\section*{Appendix: Response of the saturation current from the Pierret--Shields reduction}

\subsection*{Premises and conventions}

An n-channel MOSFET has a uniformly doped p-type silicon body with acceptor density $N_A$, fully ionised. The depth $x$ runs from the oxide into the silicon, and $y$ runs from source ($y=0$) to drain ($y=L$). The electrostatic potential $\psi$ is measured from the body, $\psi_s$ is its value at the silicon surface, and $E=-\partial\psi/\partial x$ is the field normal to the surface. Terminal voltages are referred to the body B, and $U=V_{GB}-V_{FB}$ is the gate voltage above flat band. All charges $Q$ are positive magnitudes per area, $q>0$ is the elementary charge, and $\varphi_t=k_BT/q$.

The premises are these: Boltzmann statistics; holes in equilibrium with the body; an electron quasi-Fermi potential $V(y)$ that is independent of depth and runs from $V_{SB}$ to $V_{DB}$; a field that varies slowly along $y$, so that Poisson's equation is one-dimensional in $x$; a constant mobility $\mu$; and a fixed channel length $L$. With $\varphi_F=\varphi_t\ln(N_A/n_i)$, the electron density is
\begin{equation}
n(\psi,V)=n_b(V)\,e^{\psi/\varphi_t},\qquad n_b(V)=N_A\,e^{-(2\varphi_F+V)/\varphi_t}.
\end{equation}
Minority carriers in the neutral bulk are neglected in the following sense. The space charge is $-q[N_A(1-e^{-\psi/\varphi_t})+n]$, with no added charge to balance $n_b$; the field is set to zero where $\psi=0$; and the inversion charge $Q_i$ counts the electrons in excess of $n_b$.

\subsection*{From the double integral to single integrals}

Multiplying Poisson's equation by $\partial\psi/\partial x$ and integrating from $\psi=0$ gives
\begin{equation}
E^2=\frac{2qN_A\varphi_t}{\varepsilon_s}\left[e^{-\psi/\varphi_t}+\frac{\psi}{\varphi_t}-1+e^{-(2\varphi_F+V)/\varphi_t}\left(e^{\psi/\varphi_t}-1\right)\right].
\label{eq:field}
\end{equation}
The drain current $I_D=\mu W Q_i\,dV/dy$ does not depend on $y$. Integration along the channel, with $dx=-d\psi/E$ in the inversion charge, yields the Pao--Sah double integral
\begin{equation}
I_D=\mu\frac{W}{L}\int_{V_{SB}}^{V_{DB}}Q_i(V)\,dV,\qquad
Q_i(V)=q\int_0^{\psi_s(V)}\frac{n-n_b}{E}\,d\psi .
\label{eq:paosah}
\end{equation}
Differentiating Eq.~(\ref{eq:field}) with respect to $V$ at fixed $\psi$ gives
\begin{equation}
\varepsilon_sE\,\frac{\partial E}{\partial V}=-q(n-n_b),
\qquad\text{hence}\qquad
Q_i=-\varepsilon_s\int_0^{\psi_s}\frac{\partial E}{\partial V}\,d\psi .
\label{eq:qi}
\end{equation}
Define the area under the field curve,
\begin{equation}
F(V)=\varepsilon_s\int_0^{\psi_s(V)}E(\psi,V)\,d\psi .
\end{equation}
Its upper limit also depends on $V$, so
\begin{equation}
\frac{dF}{dV}=\varepsilon_sE(\psi_s,V)\frac{d\psi_s}{dV}-Q_i .
\end{equation}
Gauss's law at the interface reads
\begin{equation}
C_{ox}(U-\psi_s)=\varepsilon_sE(\psi_s,V).
\label{eq:gauss}
\end{equation}
Therefore $Q_i=C_{ox}(U-\psi_s)\,d\psi_s/dV-dF/dV$. Integrating over $V$, with $\psi_0$ and $\psi_L$ the surface potentials at source and drain, gives the Pierret--Shields form
\begin{equation}
I_D=\mu\frac{W}{L}J,\qquad
J=C_{ox}\left[U(\psi_L-\psi_0)-\frac{\psi_L^2-\psi_0^2}{2}\right]-F(V_{DB})+F(V_{SB}).
\label{eq:ps}
\end{equation}

\subsection*{The question}

A silicon transistor with $L=$ 5 $\mu$m is saturated at $V_{DS}=$ 3 V, with $V_{SB}=$ 0 V and a temperature of 300 K. One condition is changed at a time:
\begin{enumerate}
\item $V_{DS}$ is lowered to 1 V.
\item $U$ is raised by 0.1 V.
\item $V_{SB}$ is raised by 0.1 V, with $V_{GS}$ and $V_{DS}$ held.
\item The oxide is thinned from an assumed 10 nm to 9.5 nm, with $U$ held.
\item The channel is shortened to 4 $\mu$m.
\end{enumerate}
In which direction does $I_D$ move, and by how much?

\subsection*{Prediction by reasoning}

Treat $\psi_L$ and $\psi_0$ in Eq.~(\ref{eq:ps}) as free upper limits of the two field integrals. Then
\begin{equation}
\frac{\partial J}{\partial\psi_L}=C_{ox}(U-\psi_L)-\varepsilon_sE(\psi_L,V_{DB})=0
\end{equation}
by Eq.~(\ref{eq:gauss}), and $\partial J/\partial\psi_0$ vanishes in the same way. To first order, the shifts of the surface potentials drop out, and the response comes from the places where a parameter appears explicitly.

\paragraph{Drain voltage.} The explicit dependence sits in $F(V_{DB})$, and Eq.~(\ref{eq:qi}) gives $\partial J/\partial V_{DB}=Q_i(V_{DB})>0$. Lowering $V_{DS}$ therefore lowers the current. The size follows from the product
\begin{equation}
Q_i(V)\,e^{V/\varphi_t}=qN_Ae^{-2\varphi_F/\varphi_t}\int_0^{\psi_s(V)}\frac{e^{\psi/\varphi_t}-1}{E(\psi,V)}\,d\psi .
\end{equation}
At fixed $\psi$, $E$ falls as $V$ rises. Since $E$ increases with $\psi$, Eq.~(\ref{eq:gauss}) then moves $\psi_s$ upward. Both effects enlarge the integral, so the product rises with $V$. For a drain potential lowered from $V_2$ to $V_1$, integrating the resulting bounds on $Q_i$ encloses the loss of $J$:
\begin{equation}
\varphi_tQ_i(V_1)\left[1-e^{-(V_2-V_1)/\varphi_t}\right]<-\Delta J<\varphi_tQ_i(V_2)\left[e^{(V_2-V_1)/\varphi_t}-1\right].
\label{eq:bracket}
\end{equation}

\paragraph{Gate voltage.} The explicit derivative is
\begin{equation}
\frac{\partial I_D}{\partial U}=\mu\frac{W}{L}C_{ox}(\psi_L-\psi_0).
\label{eq:gm}
\end{equation}
It is positive because $\psi_s$ rises with $V$. The transconductance is set by the difference of the two surface potentials.

\paragraph{Body bias.} With $V_{GS}$ and $V_{DS}$ held, $U$, $V_{SB}$ and $V_{DB}$ all rise by the same amount. Let $Q_B=C_{ox}(U-\psi_s)-Q_i$ be the part of the silicon charge that is not counted in $Q_i$. Adding the three explicit derivatives gives
\begin{equation}
\left.\frac{\partial I_D}{\partial V_{SB}}\right|_{V_{GS},V_{DS}}
=\mu\frac{W}{L}\left[C_{ox}(\psi_L-\psi_0)+Q_i(V_{DB})-Q_i(V_{SB})\right]
=-\mu\frac{W}{L}\left[Q_B(V_{DB})-Q_B(V_{SB})\right].
\label{eq:body}
\end{equation}
The acceptor part of $Q_B$ is $qN_A\int_0^{\psi_s}(1-e^{-\psi/\varphi_t})\,d\psi/E$. It rises from source to drain, since $\psi_s$ rises and $E$ at fixed $\psi$ falls. The remaining part stems from $n_b$, which the premises neglect. The current is therefore predicted to fall. The gate gains less from the larger $U$ than the source loses in inversion charge.

\paragraph{Oxide thickness.} $C_{ox}$ appears explicitly as the factor of the square bracket in Eq.~(\ref{eq:ps}). That product equals $J+F(V_{DB})-F(V_{SB})$, so
\begin{equation}
\frac{\partial\ln I_D}{\partial\ln C_{ox}}=1+\frac{F(V_{DB})-F(V_{SB})}{J}.
\label{eq:cox}
\end{equation}
At the drain the field extends over a larger range of potential. If this makes $F(V_{DB})$ exceed $F(V_{SB})$, which the calculation below decides, a thinner oxide raises the current more than in proportion to $C_{ox}$.

\paragraph{Channel length.} $J$ does not contain $L$. The current rises by the ratio of the old length to the new one.

\subsection*{Calculation}

The relative permittivity of silicon is 11.7 (300 K, compiled value, Ioffe Institute). The other parameters are assumed for a model transistor: $N_A=$ 10¹⁷ cm$^{-3}$, $n_i=$ 10¹⁰ cm$^{-3}$, $\mu=$ 500 cm$^2$/(V\,s), $W=$ 10 $\mu$m, an oxide of relative permittivity 3.9, and $U=$ 2.5 V. The currents below are those of this model. They follow from $C_{ox}=\varepsilon_{ox}/t_{ox}=$ 345 nF/cm$^2$ and $2\varphi_F=$ 0.833 V.

Solving Eq.~(\ref{eq:gauss}) at the two channel ends gives $\psi_0=$ 0.979 V and $\psi_L=$ 1.80 V. The two terms of $J/C_{ox}$ are
\begin{align}
U(\psi_L-\psi_0)-\tfrac12(\psi_L^2-\psi_0^2)&=0.909\ \mathrm{V^2},\\
[F(V_{DB})-F(V_{SB})]/C_{ox}&=0.468\ \mathrm{V^2}.
\end{align}
Their difference, multiplied by $\mu C_{ox}W/L$, gives $I_D=$ 152.49 $\mu$A.

The double integral in Eq.~(\ref{eq:paosah}) provides an independent evaluation. With $\psi_s$ as the outer variable, Eqs.~(\ref{eq:field}) and (\ref{eq:gauss}) give $V$ explicitly:
\begin{equation}
V=\varphi_t\ln\frac{e^{\psi_s/\varphi_t}-1}{D}-2\varphi_F,\qquad
D=\frac{C_{ox}^2(U-\psi_s)^2}{2q\varepsilon_sN_A\varphi_t}-e^{-\psi_s/\varphi_t}-\frac{\psi_s}{\varphi_t}+1 .
\end{equation}
Integration over $\psi$, followed by six-point Gauss--Legendre quadrature over $\psi_s$ from $\psi_0$ to $\psi_L$, returns 152.49 $\mu$A.

The first-order responses now follow. For the gate, Eq.~(\ref{eq:gm}) gives a transconductance of 283 $\mu$A/V. For the body, the charge difference in Eq.~(\ref{eq:body}) is positive and gives a slope of $-68.1$ $\mu$A/V. For the oxide, $F(V_{DB})$ does exceed $F(V_{SB})$, and the logarithmic slope in Eq.~(\ref{eq:cox}) is 2.06. Each slope is multiplied by its step; for the oxide the step is the relative change of $C_{ox}$, which is 5.26\%. The drain entry is the bracket of Eq.~(\ref{eq:bracket}). The recalculated entries come from solving Eq.~(\ref{eq:gauss}) again under the changed condition and inserting the result in Eq.~(\ref{eq:ps}).

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Predicted $\Delta I_D$ & Recalculated $\Delta I_D$ & Relative change\\
 & ($\mu$A) & ($\mu$A) & (\%)\\
\hline
$V_{DS}$ lowered & $-0.0116$ to $-0.0111$ & $-0.0114$ & $-0.00744$\\
$U$ raised & $28.3$ & $29.6$ & $19.4$\\
$V_{SB}$ raised & $-6.81$ & $-6.61$ & $-4.34$\\
Oxide thinned & $16.5$ & $16.7$ & $10.9$\\
$L$ shortened & $38.1$ & $38.1$ & $25$\\
\hline
\end{tabular}
\end{center}

All five signs agree with the reasoning. The recalculated loss for the lowered drain voltage lies inside its bracket. The gate response exceeds its first-order value because $\psi_L-\psi_0$, the slope in Eq.~(\ref{eq:gm}), itself grows during the step, from 0.818 V to 0.898 V.

The drain and gate entries also show what saturation means in this model. The drain voltage changes by a larger amount than the gate voltage, yet it moves the current less: its leverage is the inversion charge at the drain end, while that of the gate is $C_{ox}(\psi_L-\psi_0)$.

The drain current climbs at small $V_{DS}$ and has levelled off by 1 V, so that on this scale the curve is flat from there to 3 V. The horizontal line, the saturated current after $U$ is raised by 0.1 V, lies clearly above this plateau. The curve is calculated from the Pierret--Shields form with $U=$ 2.5 V, $V_{SB}=$ 0 V, $L=$ 5 $\mu$m and an oxide of 10 nm held fixed.

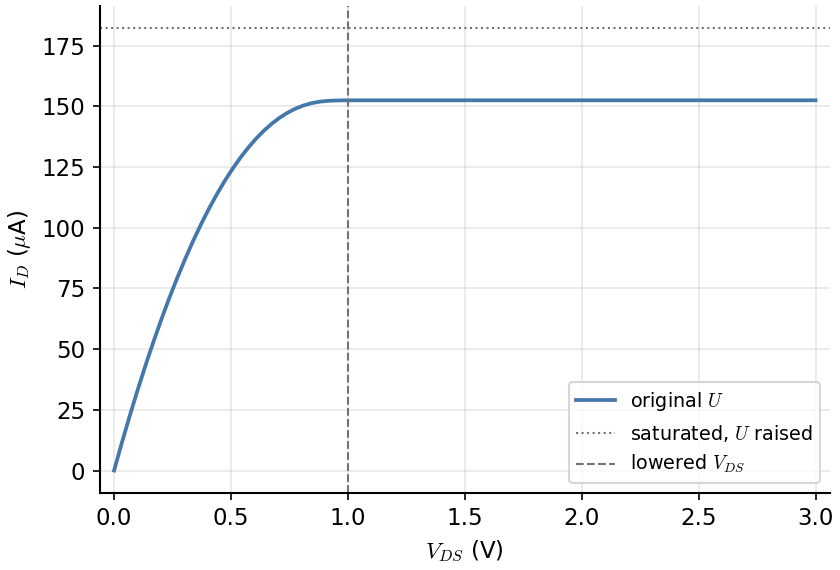

